## How many layers a vertical bitline can serve

A vertical bitline passes through $N$ layers of a three-dimensional DRAM and contacts one storage cell in each. Every added layer lengthens the bitline and adds capacitance, which dilutes the charge of the selected cell. A minimum sense signal therefore sets a maximum number of layers.

### Model and exact result

The premises are these.

- The storage capacitance $C_s$ and the bitline capacitance $C_B = C_0 + Nc$ do not depend on voltage. Here $C_0>0$ is the part independent of the stack height and $c>0$ is the part added per layer.
- The bitline is precharged to $V/2$ and then floats. The cell holds a full level, $V$ or $0$.
- One cell is connected. Charge is conserved, all other electrodes stay at fixed potential, and the two nodes equalize completely.
- The signal $\Delta$ is the magnitude of the bitline's displacement from $V/2$. The sense amplifier needs $\Delta \ge s$, with $s>0$.

With cell voltage $V_c$ before the connection and common voltage $V_f$ after it, charge conservation reads

$$C_sV_c + C_B\frac V2 = (C_s+C_B)V_f .$$

The constant charges set by the fixed electrodes appear on both sides and have been cancelled. Subtracting $(C_s+C_B)V/2$ gives

$$V_f-\frac V2=\frac{C_s}{C_s+C_B}\left(V_c-\frac V2\right).$$

For $V_c=V$ and $V_c=0$ the displacements are opposite and equal in magnitude:

$$\Delta(N)=\frac V2\,\frac{C_s}{C_s+C_0+Nc}.$$

The denominator is positive, so $\Delta\ge s$ is equivalent to $C_s+C_0+Nc\le C_sV/(2s)$. Hence $N\le N_*$, with

$$N_*=\frac{C_s g-C_0}{c},\qquad g=\frac{V}{2s}-1 .$$

The number of layers is an integer. The largest permitted stack is $N_{\max}=\lfloor N_*\rfloor$ if $N_*\ge1$, and no stack meets the requirement if $N_*<1$.

### Dimensional analysis

The limit $N_*$ depends on two voltages, $V$ and $s$, and three capacitances, $C_s$, $C_0$ and $c$. Voltage and capacitance are independent dimensions, so the five quantities form three independent dimensionless groups. A suitable choice is

$$\sigma=\frac{2s}{V},\qquad \beta=\frac{C_0}{C_s},\qquad \kappa=\frac{C_s}{c}.$$

Dimensional analysis alone gives $N_*=\Phi(\sigma,\beta,\kappa)$. The model adds one fact: $N$ and $c$ enter the signal through the product $Nc$. The limit therefore fixes $N_*c/C_s=N_*/\kappa$ as a function of the other two groups, and the exact result supplies that function:

$$\frac{N_*}{\kappa}=\frac1\sigma-1-\beta .$$

Two scaling laws follow. Multiplying both voltages by a common factor leaves $N_*$ unchanged. So does multiplying all three capacitances by a common factor.

### The signal in its limiting regimes

The total capacitance $C_s+C_0+Nc$ can be split into a part $Q$ that contains the parameter under study and a remainder $P$. The geometric series gives

$$\frac1{P+Q}=\frac1P\left(1-\frac QP+\dots\right)\ (Q<P),\qquad
\frac1{P+Q}=\frac1Q\left(1-\frac PQ+\dots\right)\ (Q>P).$$

At $Q=P$ the exact value is half of either leading form. This defines the crossover used below: the point where the exact expression equals half its leading asymptotic form.

**Number of layers.** Take $Q=Nc$ and define

$$S_0=\frac V2\frac{C_s}{C_s+C_0},\qquad N_h=\frac{C_s+C_0}{c}.$$

Then $\Delta=S_0/(1+N/N_h)$, and

$$\Delta\simeq S_0\left(1-\frac N{N_h}\right)\ (N\ll N_h),\qquad
\Delta\simeq\frac{VC_s}{2Nc}\left(1-\frac{N_h}{N}\right)\ (N\gg N_h).$$

The crossover is $N=N_h$. Short stacks have a plateau at $S_0$; tall stacks have a signal that falls as $1/N$.

**Capacitance per layer.** The same two expansions hold in $c$ at fixed $N$, because only $Nc$ enters. The crossover is $c=(C_s+C_0)/N$.

**Fixed bitline capacitance.** With $Q=C_0$ and $P=C_s+Nc$,

$$\Delta\simeq\frac V2\frac{C_s}{P}\left(1-\frac{C_0}{P}\right)\ (C_0\ll P),\qquad
\Delta\simeq\frac V2\frac{C_s}{C_0}\left(1-\frac{P}{C_0}\right)\ (C_0\gg P).$$

The crossover is $C_0=C_s+Nc$.

**Storage capacitance.** Here $C_s$ also stands in the numerator, so that

$$\Delta\simeq\frac V2\frac{C_s}{C_B}\left(1-\frac{C_s}{C_B}\right)\ (C_s\ll C_B),\qquad
\Delta\simeq\frac V2\left(1-\frac{C_B}{C_s}\right)\ (C_s\gg C_B).$$

The crossover is $C_s=C_B$, where $\Delta=V/4$. Beyond it the signal saturates toward $V/2$.

**Supply voltage.** The signal is proportional to $V$ at all values and has no crossover.

### The layer limit in its limiting regimes

The definitions of $S_0$ and $N_h$ turn the limit into

$$N_*=N_h\left(\frac{S_0}{s}-1\right).$$

**Required signal.** For $s\ll S_0$,

$$N_*=\frac{C_sV}{2sc}\left(1-\frac s{S_0}\right).$$

The leading term is inversely proportional to $s$, and the series ends after its first correction. At the other end, set $\delta=1-s/S_0$. For small positive $\delta$,

$$N_*=N_h\frac{\delta}{1-\delta}=N_h(\delta+\delta^2+\dots).$$

The limit reaches zero at $s=S_0$. The crossover is $s=S_0/2$, where $N_*=N_h$.

**Supply voltage.** With $V_{\min}=2s(1+C_0/C_s)$,

$$N_*=N_h\left(\frac V{V_{\min}}-1\right).$$

For $V\gg V_{\min}$ the limit grows in proportion to $V$, with relative correction $-V_{\min}/V$. Near $V_{\min}$ it is proportional to the excess $V-V_{\min}$. The crossover is $V=2V_{\min}$.

**Storage capacitance.** For $g>0$, define $C_{s,\min}=C_0/g$. Then

$$N_*=\frac{gC_s}{c}\left(1-\frac{C_{s,\min}}{C_s}\right).$$

For large $C_s$ the limit is proportional to $C_s$; near $C_{s,\min}$ it is proportional to $C_s-C_{s,\min}$. The crossover is $C_s=2C_{s,\min}$. If $g\le0$, no storage capacitance suffices, because $\Delta<V/2\le s$.

**Fixed bitline capacitance.** For small $C_0$ the limit is $gC_s/c$ with relative correction $-C_0/(gC_s)$. It falls linearly and vanishes at $C_0=gC_s$. The crossover is $C_0=gC_s/2$.

**Capacitance per layer.** For $gC_s>C_0$ the limit is a pure power, $N_*\propto1/c$, without corrections or a crossover. The integer condition ends the range: one layer is permitted only if $c\le gC_s-C_0$.

### Numbers for a model stack

Consider cells with $C_s=$ 5 fF, a layer contribution $c=$ 0.1 fF and a required signal $s=$ 100 mV. The supply $V=$ 1.05 V and the fixed bitline capacitance $C_0=$ 5 fF are assumed. All results below belong to this model.

The dimensionless groups are $\sigma=$ 0.190, $\beta=$ 1 and $\kappa=$ 50. With $g=$ 4.25, the limit is

$N_*=$ 162.5, hence $N_{\max}=$ 162.

At $N_{\max}$ the signal is 100.19 mV. One more layer lowers it to 99.81 mV, below the requirement. Differentiating $\Delta(N)$ gives the loss per layer,

$$-\frac{d\Delta}{dN}=\frac{2c\,\Delta^2}{VC_s},$$

which at $\Delta=s$ is 0.381 mV.

The crossovers of the layer limit, each with the other parameters held fixed, are as follows.

| Parameter | Value | Crossover | $N_*=0$ at |
|---|---|---|---|
| $s$ | 100 mV | 131 mV | 262 mV |
| $V$ | 1.05 V | 0.800 V | 0.400 V |
| $C_s$ | 5 fF | 2.35 fF | 1.18 fF |
| $C_0$ | 5 fF | 10.6 fF | 21.2 fF |

In all four rows the stack lies on the side of the crossover where $N_*$ exceeds half its leading form. The one-layer condition on $c$ is $c\le$ 16.2 fF.

For the signal, the crossover in height is $N_h=$ 100 layers. The permitted stack is taller than this, so its last layers lie on the $1/N$ side. At $N_{\max}$ the bitline capacitance is $C_B=$ 21.2 fF. It exceeds $C_s$, which places the storage capacitance on the small-$C_s$ side of the signal crossover.

The signal bends away from its plateau $S_0$ toward the $1/N$ form and meets the required signal $s$ at $N_*$, beyond the height $N_h$ where the two leading forms cross. The plot shows the exact $\Delta(N)$ and both leading forms on logarithmic axes, with $V=$ 1.05 V, $C_s=$ 5 fF, $C_0=$ 5 fF and $c=$ 0.1 fF held fixed.

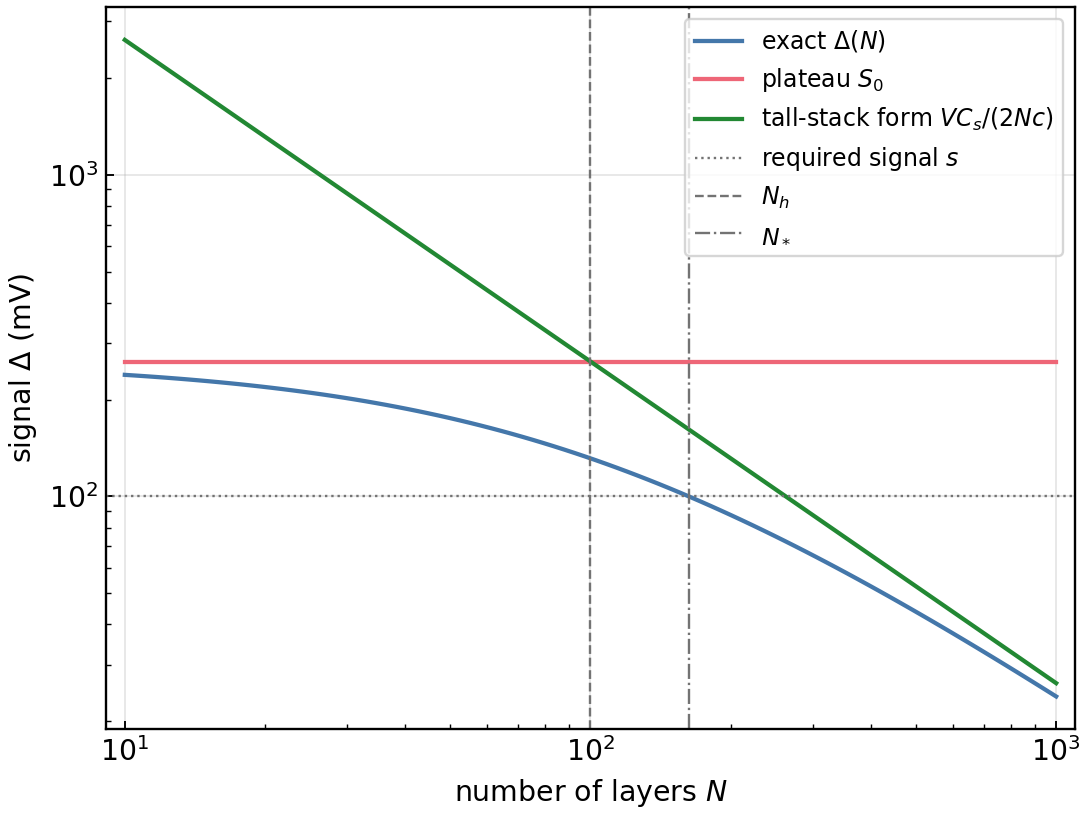

### Sensitivities and finite changes

The logarithmic derivative $e_p=\partial\ln N_*/\partial\ln p$ gives the relative change of the limit per small relative change of a parameter $p$. For $N_*>0$, differentiation yields

$$e_V=-e_s=\frac{C_sV/(2s)}{gC_s-C_0},\qquad
e_{C_s}=\frac{gC_s}{gC_s-C_0},\qquad
e_{C_0}=-\frac{C_0}{gC_s-C_0},\qquad e_c=-1 .$$

The model stack has $e_V=$ 1.62, $e_{C_s}=$ 1.31 and $e_{C_0}=$ −0.308. The two scaling laws appear as $e_V+e_s=0$ and $e_{C_s}+e_{C_0}+e_c=0$.

Halving one parameter at a time in the exact expression gives these values of $N_*$, before rounding down:

| Halved parameter | $N_*$ |
|---|---|
| none | 162.50 |
| $V$ | 31.25 |
| $C_s$ | 56.25 |
| $C_0$ | 187.50 |
| $c$ | 325.00 |
| $s$ | 425.00 |

Halving $V$ costs the most layers, and halving $s$ gains the most. Halving $C_s$ reduces the limit to a fraction 0.346 of its value, which is less than one half: the fixed capacitance $C_0$ must still be driven by the smaller cell.

### Storage capacitance for a prescribed height

Solving $\Delta=s$ for the cell instead of the height gives, for $g>0$,

$$C_{s,\mathrm{req}}=\frac{C_0+Nc}{g}.$$

For $Nc\ll C_0$ the requirement is $C_0/g$ with relative correction $Nc/C_0$. For $Nc\gg C_0$ it is $Nc/g$ with relative correction $C_0/(Nc)$. The two contributions are equal at $N=C_0/c$, which is 50 layers in the model stack. Beyond that height, the layers demand more storage capacitance than the fixed part of the bitline does.

A target of 300 layers, with $V$, $s$, $C_0$ and $c$ unchanged, requires $C_s=$ 8.24 fF. Alternatively, the cell can stay at 5 fF if the capacitance per layer falls to $(gC_s-C_0)/N=$ 0.0542 fF. Both choices satisfy the same condition, $gC_s=C_0+Nc$, which is the layer limit written as a capacitance budget.